A fast electron shoots through a thin gas of other electrons. It passes once, barely deflected, and gives the gas a small sideways kick. What energy does it pay?

Let the gas be 14 electrons in a box that repeats in all directions, and the kick the smallest that the box allows. The gas can take it up by four cheap jumps or by one that costs three times as much. Because electrons repel one another, these jumps merge into shared swings of the whole gas. Our traveller can set off only two of these swings, each at a price proportional to its frequency.

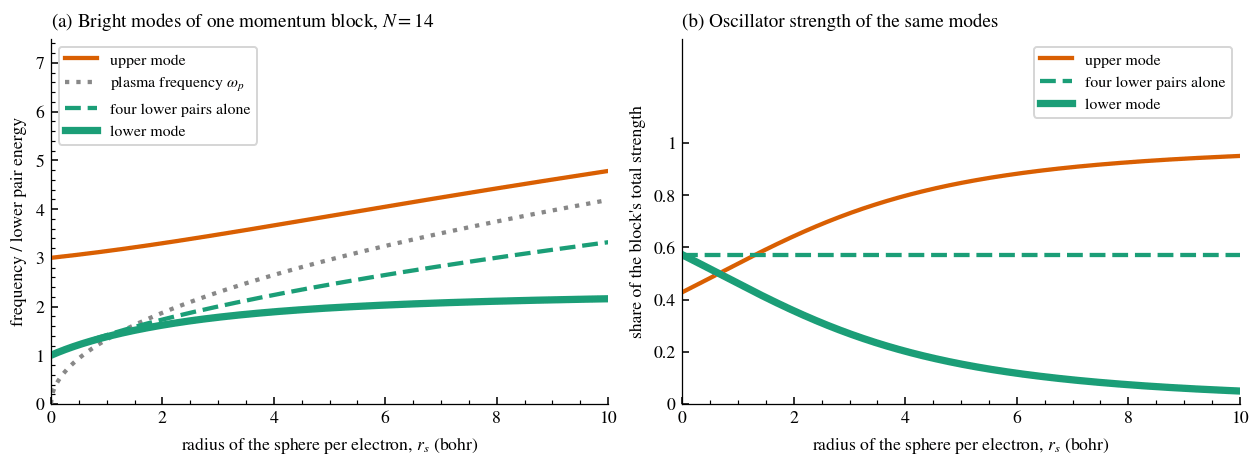

Panel (a) gives the two prices, the thick teal and the orange line, counted in cheap jumps. A cheap jump costs less in a thinner gas, so the actual energies fall as the curves rise. Panel (b) gives each swing's strength: its price multiplied by the chance that the traveller pays it. To get the chances, divide (b) by (a).

Send the electron in at a radius of 2 bohr. Orange has the greater strength, about 0.64 against 0.36. But the prices are about 3.30 and 1.62, so the chances compare as 0.19 to 0.22. The traveller sets off the weaker swing slightly more often, because it is cheap.

Now thin the gas and repeat at the right-hand edge. The same division gives roughly nine expensive payments for every cheap one. The teal swing has nearly gone silent, although its four jumps are still available. The dashed line in (b) shows the strength they would keep if the fifth jump did not exist.

The fifth jump silences them by working against them. In the teal swing, the cheap jumps heap up charge where the costly one removes it, and the traveller feels only the difference. In the orange swing, both heap it up in the same places. The thinner the gas, the more repulsion outweighs the cost of the jumps, and the more complete the cancellation.

The calculation treats electrons as repelling like smooth clouds of charge, leaving out the finer ways they avoid each other.